# Cancellation of particle size in pad-limited ploughing

## Statement

Rigid spherical abrasives of diameter $d$ are pressed into a wafer by a pad of hardness $H_p$ and plough a surface of hardness $H_w$. Define

$$q=\frac{H_p}{2H_w},\qquad 0<q<\tfrac14 .$$

Under the premises below, each particle cuts a groove of cross-sectional area

$$S=d^2G(q),\qquad G(q)=\tfrac14\left[\arcsin(2\sqrt q)-2\sqrt q\,\sqrt{1-4q}\right],$$

whose shallow-groove form, the leading term for $q\to0$, is

$$S\simeq\tfrac43\,d^2\left(\frac{H_p}{2H_w}\right)^{3/2}.$$

If the particles are captured from a slurry layer of thickness $d$ at fixed volume fraction $\varphi$, the thickness removed per unit time is

$$R=\frac{6\eta\varphi}{\pi}\,\frac{P}{H_p}\,G(q)\,V .$$

Here $P$ is the applied pressure averaged over the nominal wafer area, $V$ is the sliding speed, and $\eta$ is the fraction of the groove volume that leaves the surface. The diameter has cancelled. In the shallow-groove form,

$$R\simeq\frac{2\sqrt2}{\pi}\,\frac{\eta\varphi PV}{H_w}\sqrt{\frac{H_p}{H_w}} .$$

## Premises and conventions

1. **Particles.** All particles in a given slurry are rigid spheres of the same diameter $d$. Each is held by the pad without rolling and moves over the wafer at speed $V$.
2. **Pad.** Within the real contact area the pad exerts a uniform pressure $H_p$, both on the particles and directly on the wafer between them. On a particle it acts normal to the upper hemisphere.
3. **Wafer.** The surface ahead of each particle is flat. The wafer exerts a uniform pressure $H_w$, normal to the sphere, on the leading half of the immersed cap. The trailing half is unloaded. No other vertical force acts on the particle.
4. **Capture.** As the pad closes on the wafer, the particles contained in a slurry layer of thickness $d$ are retained and the liquid is expelled. The retained particles form a single layer without overlap in projection.
5. **Removal.** Groove volumes add, and a fraction $\eta$ of their sum is removed.
6. **Comparison.** The quantities $H_p$, $H_w$, $\varphi$, $\eta$, $P$ and $V$ are the same for all diameters compared.

Equal solids loading means equal $\varphi$, the particle volume divided by the slurry volume.

## Proof

### Step 1: force on one particle

A uniform pressure normal to a surface has a vertical resultant equal to the pressure times the horizontal projection of that surface. The upper hemisphere projects onto a disc of diameter $d$, so the pad pushes down with

$$F=H_p\,\frac{\pi d^2}{4}.$$

Let $a$ be the half-width of the groove. The immersed cap projects onto a disc of radius $a$, and its leading half projects onto half that disc. The wafer therefore pushes up with $H_w\pi a^2/2$. Vertical equilibrium gives

$$H_p\,\frac{\pi d^2}{4}=H_w\,\frac{\pi a^2}{2}
\quad\Longrightarrow\quad
a^2=\frac{H_p}{2H_w}\,d^2=q\,d^2 .$$

The condition $q<1/4$ is equivalent to $a<d/2$, so the groove is narrower than the particle.

### Step 2: groove depth and area

The wafer surface cuts the sphere at a height $\sqrt{d^2/4-a^2}$ below its centre. The groove depth is therefore

$$\delta=\frac d2-\sqrt{\frac{d^2}{4}-a^2}
=\frac d2\left(1-\sqrt{1-4q}\right),$$

which tends to $qd$ at leading order in $q$.

Seen along the sliding direction, the groove is a circular segment of chord $2a$. With $y$ measured across the groove from its centre line,

$$S=2\int_0^a\left[\sqrt{\frac{d^2}{4}-y^2}-\sqrt{\frac{d^2}{4}-a^2}\right]dy .$$

The first term integrates to

$$\frac{d^2}{4}\arcsin\frac{2a}{d}+a\sqrt{\frac{d^2}{4}-a^2},$$

and the second subtracts $2a\sqrt{d^2/4-a^2}$. With $x=2a/d=2\sqrt q$,

$$S=\frac{d^2}{4}\,g(x),\qquad g(x)=\arcsin x-x\sqrt{1-x^2}.$$

This is $S=d^2G(q)$. Because $q$ contains the two hardnesses but no length, the groove area scales as $d^2$ at any permitted depth.

### Step 3: shallow-groove form and its error

Differentiation gives

$$g'(x)=\frac{1}{\sqrt{1-x^2}}-\sqrt{1-x^2}+\frac{x^2}{\sqrt{1-x^2}}=\frac{2x^2}{\sqrt{1-x^2}} .$$

Since $g(0)=0$,

$$g(x)=\int_0^x\frac{2t^2}{\sqrt{1-t^2}}\,dt=\frac23x^3+\frac15x^5+\cdots .$$

The leading term gives

$$S\simeq\frac{d^2}{4}\cdot\frac23\,(2\sqrt q)^3=\frac43\,d^2q^{3/2}.$$

For $0<t<x$, the factor $1/\sqrt{1-t^2}$ lies between $1$ and $1/\sqrt{1-x^2}$. Hence

$$\frac43d^2q^{3/2}<S<\frac{\frac43d^2q^{3/2}}{\sqrt{1-4q}} .$$

The shallow-groove form is thus a lower bound, and its error is bounded by a factor that does not contain $d$.

### Step 4: number of captured particles

One particle has volume $\pi d^3/6$, so the slurry contains $6\varphi/(\pi d^3)$ particles per unit volume. A layer of thickness $d$ supplies, per unit real contact area,

$$n=d\,\frac{6\varphi}{\pi d^3}=\frac{6\varphi}{\pi d^2}.$$

Their projected areas cover the fraction

$$n\,\frac{\pi d^2}{4}=\frac{3\varphi}{2}$$

of the real contact area. Absence of overlap requires $3\varphi/2<1$, a condition that is also independent of $d$.

### Step 5: load balance over the wafer

Let $f$ be the real contact area divided by the nominal wafer area. Within real contact, the covered fraction $3\varphi/2$ and the uncovered fraction $1-3\varphi/2$ both transmit the pressure $H_p$. The total load per nominal area is therefore $fH_p$, and equilibrium with the applied pressure gives

$$f=\frac{P}{H_p},\qquad P<H_p .$$

Changing the particle size changes neither the real contact area nor the share of the load carried by particles.

### Step 6: total removal rate

One particle sweeps out the volume $SV$ per unit time. There are $fn$ active particles per unit nominal area, and a fraction $\eta$ of the swept volume is removed. Thus

$$R=\eta fnSV
=\eta\,\frac{P}{H_p}\cdot\frac{6\varphi}{\pi d^2}\cdot d^2G(q)\,V
=\frac{6\eta\varphi}{\pi}\frac{P}{H_p}G(q)V .$$

The factor $d^{-2}$ from the particle count cancels the factor $d^2$ from the groove area. Substituting $G(q)\simeq\frac43q^{3/2}$ gives

$$R\simeq\frac{8\eta\varphi}{\pi}\frac{PV}{H_p}\left(\frac{H_p}{2H_w}\right)^{3/2}
=\frac{2\sqrt2}{\pi}\frac{\eta\varphi PV}{H_w}\sqrt{\frac{H_p}{H_w}} .$$

This completes the proof. $\square$

## Consequence: the role of the capture layer

Suppose the capture layer has a thickness $h$ common to all diameters, with the other premises unchanged. The count becomes $6\varphi h/(\pi d^3)$, and the same product gives

$$R_h=\frac hd\,R .$$

Here $R$ is the size-independent rate derived above, so $R_h$ falls as $1/d$. The absence of overlap now requires $3\varphi h/(2d)<1$. The cancellation therefore depends on the capture thickness growing in proportion to the diameter.

## Numerical illustration: colloidal silica on copper

Consider silica slurries with particle diameters of 30, 60 and 120 nm, each at a volume fraction $\varphi=$ 0.02. The applied pressure is 14 kPa and the sliding speed is 1 m/s. The model assumes a copper surface hardness $H_w=$ 1.5 GPa, a pad hardness $H_p=$ 50 MPa and a removed fraction $\eta=$ 0.2. The silica particles are represented by the rigid spheres of the premises.

These inputs give $q=$ 0.0167 and a real contact fraction $f=$ 2.80 × 10⁻⁴. The table uses the full segment area, with $n$ counted per unit real contact area.

| $d$ (nm) | $n$ (cm⁻²) | $\delta$ (nm) | $S$ (nm²) | $R$ (nm/s) |
|---:|---:|---:|---:|---:|
| 30 | 4.24 × 10⁹ | 0.509 | 2.64 | 6.26 |
| 60 | 1.06 × 10⁹ | 1.02 | 10.5 | 6.26 |
| 120 | 2.65 × 10⁸ | 2.03 | 42.2 | 6.26 |

The shallow-groove formula gives 6.14 nm/s for all three slurries. From the smallest to the largest particle, the groove area rises by a factor of 16 and the particle count falls by the same factor. The groove depth rises by a factor of 4, while the model's removal rate remains unchanged.

Capture from a layer of thickness $d$ is compared with capture from a layer of common thickness $h=$ 60 nm in the plot of removal rate against particle diameter, with $\varphi$, $P$, $V$, $H_w$, $H_p$ and $\eta$ held at the values above. The rate $R$ is a level line, whereas $R_h$ falls as $1/d$, from 12.5 nm/s at the smallest diameter to 3.13 nm/s at the largest. The two curves cross where $d=h$.

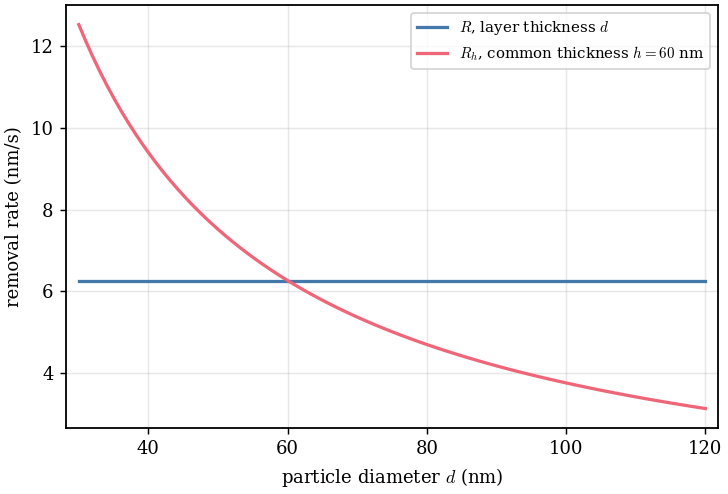

